## Premises

**Student:** Put positive ions in an oxide between two metal plates and join the plates with a wire. No voltage is applied, so I claim that the ions spread out uniformly. What is wrong with that?

**Lecturer:** The ions make a field of their own, and a uniform distribution is not at rest in that field. To show this, and to find the distribution that is at rest, we take five premises, in SI units.

1. The dielectric fills the slab $-L/2\le x\le L/2$ and is laterally unbounded, so every quantity depends on $x$ alone. Its permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ and its temperature $T$ are uniform.
2. It contains one mobile species, of charge $q>0$, with a finite, smooth number density $n(x)$. It contains no other free or fixed charge.
3. The ions form a dilute classical gas with a constant diffusion coefficient $D>0$. The position-dependent part of an ion's energy is $q\phi(x)$, where $\phi$ is the potential of the laterally averaged charge. This mean-field model has no correlations between ions, no image force on an individual ion and no binding at the interfaces.
4. The electrodes are blocking: no ion crosses either face. The number of ions per unit area, the dose $N>0$, is therefore fixed.
5. The electrodes are identical ideal conductors, and they are shorted.

We seek the stationary state. A prime denotes $d/dx$, $k$ is Boltzmann's constant, and $E=-\phi'$ is the field along $x$.

**Student:** Why must the electrodes be identical? The wire already connects them.

**Lecturer:** The wire makes their Fermi levels equal. Identical electrodes also have the same offset between the Fermi level and the electrostatic potential at the face of the dielectric. The two conditions together give both faces the same potential, which we choose as zero. The electrostatic problem is then Poisson's equation with two boundary values:

$$\varepsilon\phi''=-qn,\qquad \phi(-L/2)=\phi(L/2)=0. \tag{1}$$

For your uniform density $n=N/L$, two integrations give

$$\phi_{\rm unif}(x)=\frac{qN}{2\varepsilon L}\left(\frac{L^2}{4}-x^2\right),\qquad E_{\rm unif}(x)=\frac{qNx}{\varepsilon L}. \tag{2}$$

This field pushes the ions outward on both sides of the midplane. A uniform density has no gradient to drive an opposing diffusion flux, so it cannot be stationary.

## From zero flux to the Poisson-Boltzmann equation

**Student:** Then you will write down a Boltzmann factor. But a stationary state can carry a steady flux, so you cannot assume equilibrium.

**Lecturer:** We derive it. For a dilute classical gas the Einstein relation gives the mobility as $qD/kT$, and the particle flux is the sum of diffusion and drift:

$$J=-D\left(n'+\frac{q}{kT}\,n\phi'\right)=-D\,e^{-q\phi/kT}\left(n\,e^{q\phi/kT}\right)'. \tag{3}$$

Conservation of ions reads $\partial n/\partial t=-J'$, so in a stationary state $J$ is independent of $x$. Premise 4 makes $J$ zero at the faces, and hence zero throughout. By the second form of (3), the product $n\,e^{q\phi/kT}$ is constant:

$$n(x)=n_w\,e^{-q\phi(x)/kT}. \tag{4}$$

The constant $n_w$ is the density where $\phi=0$, that is, at either wall. It is positive because $N>0$, so $n$ is positive everywhere.

**Student:** There is no reservoir to tell us $n_w$. Haven't you traded one unknown for another?

**Lecturer:** The dose takes the place of a reservoir. The constant is fixed by

$$\int_{-L/2}^{L/2}n(x)\,dx=N, \tag{5}$$

which we impose once we have the shape of the profile.

**Student:** And I suppose you will put the field to zero at the midplane by symmetry. A nonlinear equation with symmetric boundary conditions can have asymmetric solutions.

**Lecturer:** We leave the position of the zero open. Since $\phi$ has equal values at the two faces, Rolle's theorem gives an interior point $x_0$ with $\phi'(x_0)=0$. By (1), $\phi''$ is negative everywhere, so $\phi'$ decreases strictly. There is thus one such point, and it is the maximum of $\phi$. Define

$$w(x)=\frac{q\,[\phi(x_0)-\phi(x)]}{kT},\qquad n_0=n(x_0).$$

The function $w$ vanishes at $x_0$ and is positive elsewhere, and (4) becomes $n=n_0e^{w}$. Inserting this in (1) gives $w''=(q^2n_0/\varepsilon kT)\,e^{w}$. We abbreviate the coefficient by a positive inverse length $\kappa$:

$$w''=2\kappa^2e^{w},\qquad \kappa^2=\frac{q^2n_0}{2\varepsilon kT},\qquad w(x_0)=w'(x_0)=0. \tag{6}$$

This is the Poisson-Boltzmann equation for a single species.

## Integrating the equation

**Student:** The exponential is still there. Do you have to assume that $w$ is small and expand it?

**Lecturer:** No expansion is needed. Multiply (6) by $w'$. The left side becomes the derivative of $\tfrac12 w'^2$, and the right side the derivative of $2\kappa^2e^{w}$. Integrating from $x_0$, where $w$ and $w'$ vanish, gives

$$w'^2=4\kappa^2\left(e^{w}-1\right). \tag{7}$$

For $x>x_0$ the slope is positive, so $w'=2\kappa\sqrt{e^{w}-1}$. Introduce $t=\sqrt{e^{w}-1}$. Then $w=\ln(1+t^2)$, and the equation reads

$$\frac{2t\,t'}{1+t^2}=2\kappa t.$$

**Student:** You are about to divide by $t$. But $t=0$ everywhere solves that equation too, and it solves (7). That is my uniform profile again.

**Lecturer:** That solution came in when we multiplied by $w'$. It fails (6), whose right side is positive. We have also shown that $w>0$ for $x\ne x_0$, so $t>0$ there and the division is allowed. It leaves $t'/(1+t^2)=\kappa$, which integrates to $\arctan t=\kappa(x-x_0)$ because $t$ tends to zero at $x_0$. For $x<x_0$ the slope $w'$ is negative, and the same steps give $\arctan t=\kappa(x_0-x)$. On both sides, therefore,

$$e^{w}=1+t^2=\sec^2\!\big[\kappa(x-x_0)\big],\qquad \kappa|x-x_0|<\frac{\pi}{2}. \tag{8}$$

The inequality holds throughout the slab, faces included, because $n$ is finite and the arctangent of a finite number is less than $\pi/2$.

Now we can locate $x_0$. Equal potentials at the faces mean equal values of $w$, so

$$\cos^2\!\big[\kappa(L/2-x_0)\big]=\cos^2\!\big[\kappa(L/2+x_0)\big].$$

Both arguments lie between $0$ and $\pi/2$, where $\cos^2$ decreases strictly. They must be equal, and so $x_0=0$. The symmetry is a consequence of the premises.

Solving the definition of $\kappa$ in (6) for $n_0$, we obtain the profile

$$\boxed{\,n(x)=\frac{2\varepsilon kT \kappa^2}{q^2}\,\sec^2(\kappa x)\,} \tag{9}$$

with its minimum at the midplane.

## Fixing the constant by the dose

**Student:** That is circular. You defined $\kappa$ through the midplane density, which we do not know.

**Lecturer:** Condition (5) is still unused. The integral of $\sec^2(\kappa x)$ is $\tan(\kappa x)/\kappa$, which contributes $2\tan(\kappa L/2)/\kappa$ between the two faces. Hence

$$\boxed{\,N=\frac{4\varepsilon kT \kappa}{q^2}\,\tan\frac{\kappa L}{2}\,} \tag{10}$$

To solve this for $\kappa$, put $\theta=\kappa L/2$, so that $\kappa=2\theta/L$. Equation (10) becomes

$$\theta\tan\theta=s,\qquad s=\frac{q^2NL}{8\varepsilon kT}. \tag{11}$$

The dimensionless number $s$ contains the given quantities and nothing unknown. Comparison with (2) shows its meaning: $s=q\phi_{\rm unif}(0)/kT$ is the energy that an ion would have at the midplane of your uniform distribution, measured from the walls in units of $kT$.

**Student:** The tangent has infinitely many branches, and (11) has a root on each. Which profile do the ions choose?

**Lecturer:** The inequality in (8), taken at a face, requires $\theta<\pi/2$. A root on a higher branch would put a pole of $\sec^2(\kappa x)$ inside the slab, and the integral (5) would diverge there. On $0<\theta<\pi/2$ the derivative of $\theta\tan\theta$ is $\tan\theta+\theta\sec^2\theta$, which is positive, and the function runs from $0$ to infinity. Each dose thus has one admissible root.

The potential follows from $w=-2\ln\cos(\kappa x)$ and from $\phi=0$ at the faces, and the field follows by differentiation:

$$\phi(x)=\frac{2kT}{q}\ln\frac{\cos \kappa x}{\cos\theta},\qquad E(x)=\frac{2kT\kappa}{q}\tan \kappa x. \tag{12}$$

Substitution confirms that we have a solution. We find $\varepsilon E'=(2\varepsilon kT\kappa^2/q)\sec^2(\kappa x)=qn$, which is (1). We also find $n'/n=2\kappa\tan \kappa x=qE/kT$, which makes the flux (3) vanish. Under premises 1 to 5, a stationary state therefore exists for each dose, and it is unique.

## The electrodes and the wall density

**Student:** You have a slab full of positive charge and no negative ions. Where is the compensating charge?

**Lecturer:** It is on the electrodes. Equation (10) gives $\kappa\tan\theta=q^2N/4\varepsilon kT$, and inserting this in (12) yields

$$E(\pm L/2)=\pm\frac{qN}{2\varepsilon}. \tag{13}$$

By Gauss's law, the surface charge of a conductor is $\varepsilon$ times the field component along its outward normal. That normal points along $-x$ for the right electrode and along $+x$ for the left one. Each electrode therefore carries $-qN/2$ per unit area, and the whole structure is neutral. The field at the faces is set by the dose and the permittivity, independently of temperature and thickness.

**Student:** If the electrodes attract the ions, why don't all the ions end up on the faces?

**Lecturer:** The density gradient drives them back, and (7) expresses the balance. With $w'=qE/kT$, $n=n_0e^{w}$ and the definition of $\kappa$, it reads

$$kT\,n(x)-\tfrac12\varepsilon E(x)^2=kT\,n_0. \tag{14}$$

The ideal-gas pressure of the ions minus the electric tension has the same value in every plane. At a face, (13) turns this into

$$n_w-n_0=\frac{q^2N^2}{8\varepsilon kT}=s\,\bar n,\qquad \bar n=\frac{N}{L}. \tag{15}$$

The wall density is finite at any positive temperature. Moreover, $s$ equals the difference between wall and midplane densities divided by the mean density $\bar n$, so it measures the departure from uniformity without our having to solve (11).

## Small and large doses

**Student:** Then my uniform profile should return when $s$ is small.

**Lecturer:** It does. From (9) and (11), $n_0=8\varepsilon kT\theta^2/q^2L^2=\bar n\,\theta^2/s=\bar n\,\theta\cot\theta$. With the scaled position $\xi=2x/L$, the profile is

$$\frac{n}{\bar n}=\theta\cot\theta\,\sec^2(\theta\xi). \tag{16}$$

Its shape depends on dose, thickness, permittivity and temperature through the single number $s$. For small $\theta$, equation (11) reads $s=\theta^2+\theta^4/3+O(\theta^6)$, so $\theta^2=s-s^2/3+O(s^3)$. Using $\theta\cot\theta=1-\theta^2/3+O(\theta^4)$ and $\sec^2(\theta\xi)=1+\theta^2\xi^2+O(\theta^4)$, we get

$$\frac{n}{\bar n}=1+s\left(\xi^2-\frac13\right)+O(s^2). \tag{17}$$

The first correction is a parabola whose average over the slab is zero, as the fixed dose requires. Likewise $\phi(0)=-(2kT/q)\ln\cos\theta$ has the leading term $(kT/q)\,s=qNL/8\varepsilon$, in agreement with (2).

**Student:** At the other extreme, if I keep adding ions, the midplane density must grow without limit.

**Lecturer:** It cannot, because $\theta<\pi/2$. Putting this bound into $n_0=8\varepsilon kT\theta^2/q^2L^2$ gives

$$n_0<n_{\max}=\frac{2\pi^2\varepsilon kT}{q^2L^2}. \tag{18}$$

As $s$ grows, $\theta$ approaches $\pi/2$ and $n_0$ approaches this ceiling, which does not contain the dose.

**Student:** The added ions have to go somewhere.

**Lecturer:** They go into layers at the walls. Let $d$ be the distance such that the two layers of thickness $d$ next to the electrodes together hold half of the ions. Integrating (9), the fraction of the ions in $|x|<a$ is $\tan(\kappa a)/\tan\theta$. Setting this to $1/2$ at $a=L/2-d$, and writing $\tau=\tan\theta$, gives $\kappa d=\arctan\tau-\arctan(\tau/2)$. The subtraction formula for the tangent then yields

$$d=\frac{1}{\kappa}\arctan\frac{\tau}{2+\tau^2}. \tag{19}$$

For small $s$ we have $\tau\to\theta$ and $d\to\theta/2\kappa=L/4$, the value for a uniform distribution. For large $s$ the arctangent tends to $1/\tau$, so $d$ tends to $1/(\kappa\tau)$, which by (10) is $4\varepsilon kT/q^2N$. In that limit the thickness of the layers is inversely proportional to the dose and independent of $L$.

## Lithium ions in a thick oxide

**Student:** Take a low dose of Li⁺ in a thick deposited oxide between two metal levels. With few ions and plenty of room, I still expect a flat profile.

**Lecturer:** We treat a model oxide that obeys premises 1 to 5, with an assumed relative permittivity of 4, so the results are those of the model. Let its thickness be 1000 nm, its temperature 500 K and its dose 1.0 × 10¹⁰ cm⁻². Lithium enters through its charge, one elementary charge, since the diffusion coefficient dropped out when the flux vanished.

The thermal voltage is $kT/q$ = 43.1 mV, and the mean density is $\bar n$ = 1.00 × 10¹⁴ cm⁻³. Equation (11) gives $s$ = 1.31 and the root $\theta$ = 0.946, so that $1/\kappa$ = 528 nm. Equations (9) and (12) then give the following values. At negative $x$ the density and potential are the same and the field is reversed.

| $2x/L$ | $n$ (cm⁻³) | $\phi$ (mV) | $E$ (V/cm) |
|---|---|---|---|
| 0 | 6.82 × 10¹³ | 46.2 | 0 |
| 1/4 | 7.22 × 10¹³ | 43.8 | 393 |
| 1/2 | 8.61 × 10¹³ | 36.2 | 835 |
| 3/4 | 1.19 × 10¹⁴ | 22.4 | 1400 |
| 1 | 1.99 × 10¹⁴ | 0 | 2260 |

The density at the walls is 2.92 times that at the midplane, and the midplane density is 36 percent of the ceiling (18). Half of the ions lie within 180 nm of an electrode, compared with 250 nm for a flat profile. The midplane potential of 46.2 mV is lower than the 56.5 mV that (2) gives for the same dose spread uniformly.

The profile (9), with $\kappa$ fixed by the dose through (10), is plotted on a logarithmic scale for our dose and for 1.0 × 10⁹ and 1.0 × 10¹¹ cm⁻², all in the same oxide with $L$ = 1000 nm and $T$ = 500 K. At the lowest dose it is nearly flat. As the dose grows, the density at the walls rises steeply, while the midplane density stays below the ceiling (18), here $n_{\max}$ = 1.88 × 10¹⁴ cm⁻³.

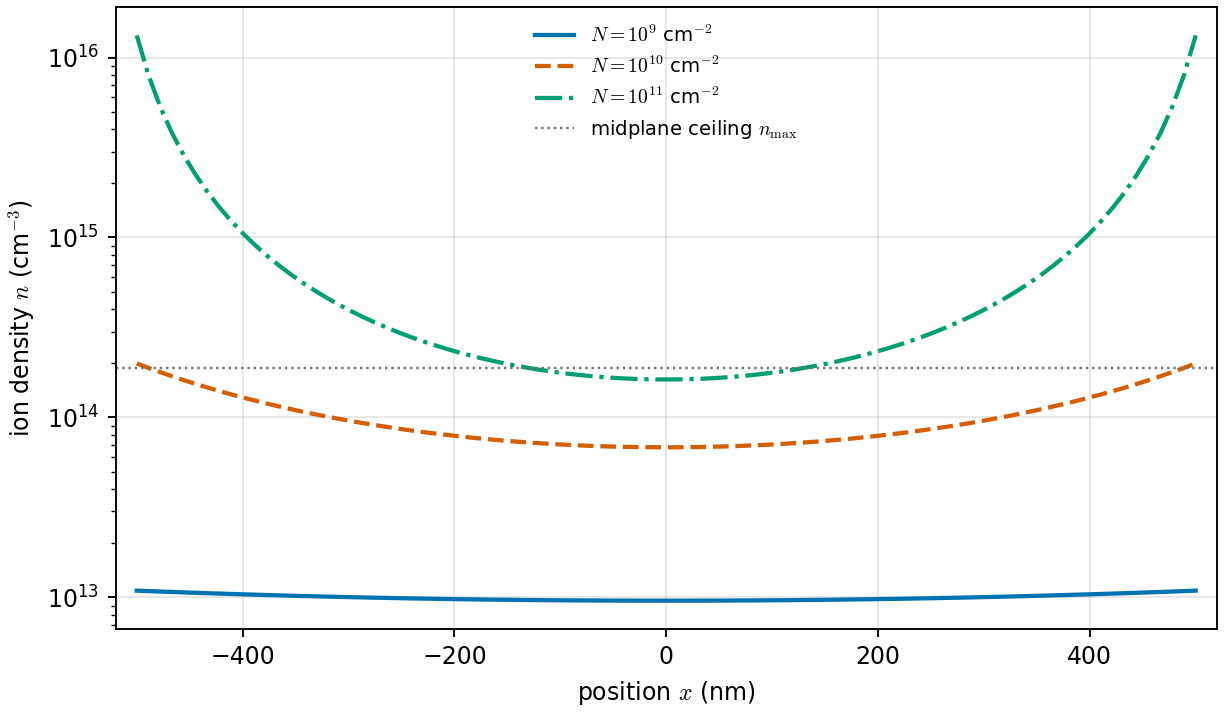

**Student:** So the extra room works against me. At fixed dose a thicker oxide has a lower mean density, but $s$ grows in proportion to $L$.

**Lecturer:** Yes, and the dose has to be compared with $8\varepsilon kT/q^2L$, the value at which $s=1$. For this model oxide that value is 7.62 × 10⁹ cm⁻², which our dose exceeds. By (15), keeping the difference between wall and midplane densities below a tenth of the mean requires $s<1/10$, which at this thickness and temperature means a dose below 7.62 × 10⁸ cm⁻².